## Appendix: The SiO pressure ridge at the Si/SiO₂ boundary

### Problem

A model of the silicon–oxygen system is held at $T$ = 1400 K. It contains two ideal gases, O₂ and SiO, and two condensed phases, pure stoichiometric Si and SiO₂, whose chemical potentials are taken to be independent of pressure. The standard pressure is $p^\circ$ = 100 kPa. The standard enthalpies $h$ and entropies $s$ of formation in the table are assumed round values, independent of temperature, so the numerical results below are those of the model. The standard Gibbs energy of formation is $g=h-Ts$.

| Formation reaction | Subscript | Assumed $h$ (kJ/mol) | Assumed $s$ (J/(mol K)) |
|---|---|---|---|
| Si(s) + O₂(g) = SiO₂(s) | ox | −900 | −170 |
| Si(s) + ½ O₂(g) = SiO(g) | v | −100 | 80 |

**(a)** For an element M with pure stoichiometric condensed phases $\mathrm{MO}_x$, derive the equilibrium pressure of an ideal gas $\mathrm{M}_m\mathrm{O}_n$ as a function of the oxygen pressure at fixed temperature, and locate its maximum.

**(b)** Find the oxygen pressure at the Si/SiO₂ boundary, the maximum SiO pressure, and the relative change of that maximum per kelvin.

**(c)** Find the range of oxygen pressure in which the equilibrium SiO pressure exceeds $p_c$ = 0.1 Pa.

**(d)** An excess of silicon carrying an oxide film of area $A$ = 10 cm² is sealed in an evacuated vessel with inert walls and a constant gas volume $V$ = 1000 cm³. Both solids can exchange matter with the gas, and the oxide has an assumed molar volume $V_m$ = 27 cm³/mol. Find the equilibrium state at $T$ for initial film thicknesses $d_1$ = 2 nm and $d_2$ = 10 nm.

### Solution

#### (a) The ridge theorem

Measure chemical potentials from those of pure condensed M and of O₂ at $p^\circ$, both at temperature $T$. Let $\mu$ be the chemical potential of M, and write that of O₂ as $RT\ell$, where $R$ is the gas constant and

$$\ell=\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

Phase $i$ has the O/M ratio $x_i$ and the Gibbs energy of formation $g_i$ per mole of M; the element itself has $x=0$ and $g=0$. At equilibrium

$$\mu+\tfrac12x_iRT\ell\le g_i,$$

because the phase would otherwise grow with a decrease in Gibbs energy. Equality holds for a phase that is present. Provided at least one condensed phase is present, therefore,

$$\mu=\min_i\left(g_i-\tfrac12x_iRT\ell\right),\tag{1}$$

and the stable phase is the one that attains the minimum.

The gas $\mathrm{M}_m\mathrm{O}_n$, with Gibbs energy of formation $g_v$ and partial pressure $p$, is in equilibrium with its elements when

$$g_v+RT\ln\frac{p}{p^\circ}=m\mu+\tfrac12nRT\ell.$$

Inserting Eq. (1) gives

$$\ln\frac{p}{p^\circ}=\min_i\left[\frac{mg_i-g_v}{RT}+\frac{n-mx_i}{2}\,\ell\right].\tag{2}$$

The curve of $\ln p$ against $\ell$ is thus continuous and consists of straight segments. Over pure $\mathrm{MO}_x$ the slope is, in any base of logarithms,

$$\left(\frac{\partial\log p}{\partial\log p_{\mathrm{O_2}}}\right)_T=\frac{n-mx}{2}.\tag{3}$$

To order the segments, let phase $a$ be stable at $\ell_a$ and phase $b$ at $\ell_b>\ell_a$. Equation (1) requires

$$g_a-\tfrac12x_aRT\ell_a\le g_b-\tfrac12x_bRT\ell_a,\qquad g_b-\tfrac12x_bRT\ell_b\le g_a-\tfrac12x_aRT\ell_b.$$

The sum of these inequalities reduces to $(x_b-x_a)(\ell_b-\ell_a)\ge0$. The stable phases therefore follow one another in order of increasing $x$ as the oxygen pressure rises, and the slope (3) decreases at each boundary. It is positive while $x<n/m$ and negative once $x>n/m$.

**At fixed temperature the pressure of $\mathrm{M}_m\mathrm{O}_n$ peaks at the boundary of the two neighbouring stable phases for which $x_a<n/m<x_b$.** If a stable phase has $x=n/m$, the maximum is instead a plateau across its field. If $n/m$ lies outside the range of the stable compositions, the pressure is monotonic.

Equating the expressions for $\mu$ in phases $a$ and $b$ locates the boundary:

$$\ell^*=\frac{2(g_b-g_a)}{(x_b-x_a)RT}.\tag{4}$$

Substitution in Eq. (2) gives the height of the peak,

$$RT\ln\frac{p_{\max}}{p^\circ}=\nu_ag_a+\nu_bg_b-g_v,\qquad \nu_a=\frac{mx_b-n}{x_b-x_a},\quad \nu_b=\frac{n-mx_a}{x_b-x_a}.\tag{5}$$

Both coefficients are positive, and they satisfy $\nu_a+\nu_b=m$ and $\nu_ax_a+\nu_bx_b=n$. They balance the reaction

$$\nu_a\,\mathrm{MO}_{x_a}+\nu_b\,\mathrm{MO}_{x_b}=\mathrm{M}_m\mathrm{O}_n,$$

in which no O₂ appears, and $p_{\max}/p^\circ$ is the equilibrium constant of this reaction.

#### (b) The peak for SiO

For SiO, $m=n=1$. The ratio $n/m=1$ is bracketed by Si ($x_a=0$, $g_a=0$) and SiO₂ ($x_b=2$, $g_b=g_{\mathrm{ox}}$). The slope (3) is $+1/2$ over Si and $-1/2$ over SiO₂. At the given temperature $RT$ = 11.640 kJ/mol, and

$g_{\mathrm{ox}}$ = −900 kJ/mol − (1400 K)(−170 J/(mol K)) = −662 kJ/mol,

$g_v$ = −100 kJ/mol − (1400 K)(80 J/(mol K)) = −212 kJ/mol.

Equation (4) gives $\ell^*=g_{\mathrm{ox}}/RT$ = -56.87, so the two solids coexist at

$p^*_{\mathrm{O_2}}=p^\circ e^{\ell^*}$ = **2.00 × 10⁻²⁰ Pa**.

In Eq. (5), $\nu_a=\nu_b=1/2$. The reaction at the peak is therefore one half of

$$\mathrm{Si(s)+SiO_2(s)=2SiO(g)},$$

whose standard Gibbs energy is $\Delta G^\circ=2(g_v-\tfrac12g_{\mathrm{ox}})$ = 238 kJ/mol. Its equilibrium constant is $K=\exp(-\Delta G^\circ/RT)$ = 1.32 × 10⁻⁹, and Eq. (5) becomes

$$p_{\max}=p^\circ\exp\left(-\frac{\Delta G^\circ}{2RT}\right)=p^\circ K^{1/2}.\tag{6}$$

Hence $p_{\max}$ = (100 kPa)(3.63 × 10⁻⁵) = **3.63 Pa**. By Eq. (2), a gas with a higher SiO pressure is supersaturated with respect to at least one of the two solids, whatever its oxygen pressure.

The standard enthalpy of the same reaction is $\Delta H^\circ=2(h_v-\tfrac12h_{\mathrm{ox}})$ = 700 kJ/mol. Differentiating Eq. (6) with constant $h$ and $s$ gives, along the phase boundary,

$$\frac{d\ln p_{\max}}{dT}=\frac{\Delta H^\circ}{2RT^2},$$

which equals **0.0215 K⁻¹** at the given temperature.

#### (c) The window of oxygen pressure

Referred to the peak, the two segments of Eq. (2) are

$$\frac{p}{p_{\max}}=\begin{cases}\left(p_{\mathrm{O_2}}/p^*_{\mathrm{O_2}}\right)^{1/2} & \text{over Si, } p_{\mathrm{O_2}}\le p^*_{\mathrm{O_2}},\\ \left(p_{\mathrm{O_2}}/p^*_{\mathrm{O_2}}\right)^{-1/2} & \text{over SiO}_2\text{, } p_{\mathrm{O_2}}\ge p^*_{\mathrm{O_2}}.\end{cases}\tag{7}$$

Since $p_c<p_{\max}$, each segment crosses $p_c$ once, and $p>p_c$ for

$$p^*_{\mathrm{O_2}}\left(\frac{p_c}{p_{\max}}\right)^2<p_{\mathrm{O_2}}<p^*_{\mathrm{O_2}}\left(\frac{p_{\max}}{p_c}\right)^2.$$

With $p_{\max}/p_c$ = 36.3, the window extends from **1.52 × 10⁻²³ Pa** to **2.64 × 10⁻¹⁷ Pa**. On a logarithmic axis it is centred on the phase boundary and spans $4\log_{10}(p_{\max}/p_c)$ = 6.24 decades.

Compared with the threshold $p_c$, the equilibrium SiO pressure of Eq. (7), plotted on logarithmic axes at $T$ = 1400 K, is higher only between the two crossings at 1.52 × 10⁻²³ Pa and 2.64 × 10⁻¹⁷ Pa of oxygen. It rises with slope $+1/2$ over Si, on the left, and falls with slope $-1/2$ over SiO₂, on the right. The two segments meet at the phase boundary in a sharp peak of height $p_{\max}$ = 3.63 Pa.

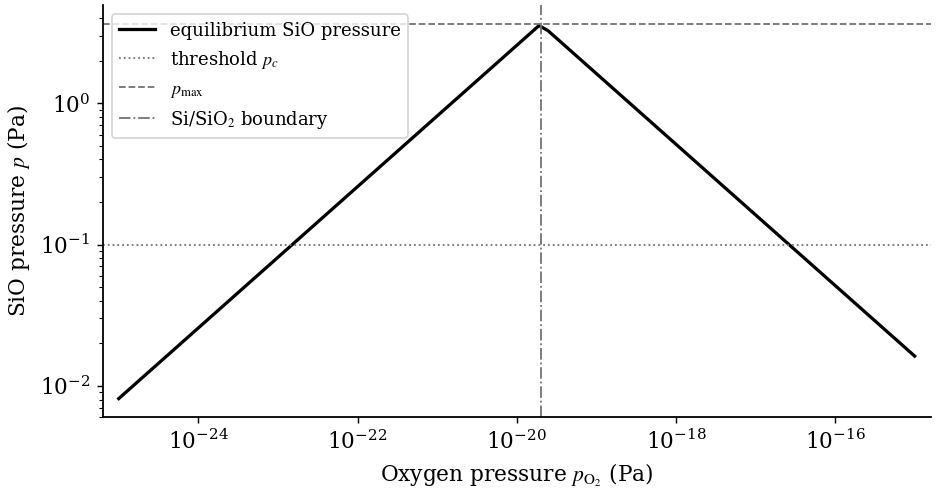

#### (d) The film in a sealed vessel

The film is the source of all oxygen in the vessel. If its mean thickness decreases by $\delta$, the balance of oxygen atoms reads

$$2\left(\frac{A\delta}{V_m}\right)=\frac{(p+2p_{\mathrm{O_2}})V}{RT}.\tag{8}$$

Silicon remains in excess, so the first line of Eq. (7) applies. It bounds the ratio $2p_{\mathrm{O_2}}/p$ by $2p^*_{\mathrm{O_2}}/p_{\max}$ = 1.10 × 10⁻²⁰, and the O₂ term in Eq. (8) is dropped on that ground.

If oxide survives, both solids are present and $p=p_{\max}$. The amount of SiO in the gas is then

$N=p_{\max}V/RT$ = (3.63 Pa)(0.00100 m³)/(11640 J/mol) = 3.12 × 10⁻⁷ mol.

Each mole of SiO₂ consumed yields two moles of SiO, so saturating the vessel removes the thickness

$d_c=\tfrac12V_mN/A$ = ½ (27 cm³/mol)(3.12 × 10⁻⁷ mol)/(10 cm²) = **4.21 nm**.

The thicker film has $d_2>d_c$. It survives with a mean thickness $d_2-d_c$ = **5.79 nm**, and the gas lies on the ridge, at $p_{\max}$ and $p^*_{\mathrm{O_2}}$.

The thinner film has $d_1<d_c$ and is consumed completely. Setting $\delta=d_1$ in Eq. (8) gives $p=p_{\max}d_1/d_c$ = **1.72 Pa**. Equation (7) then gives $p_{\mathrm{O_2}}=p^*_{\mathrm{O_2}}(d_1/d_c)^2$ = **4.51 × 10⁻²¹ Pa**. This is below $p^*_{\mathrm{O_2}}$, so the final state is bare silicon under a gas on the rising side of the ridge.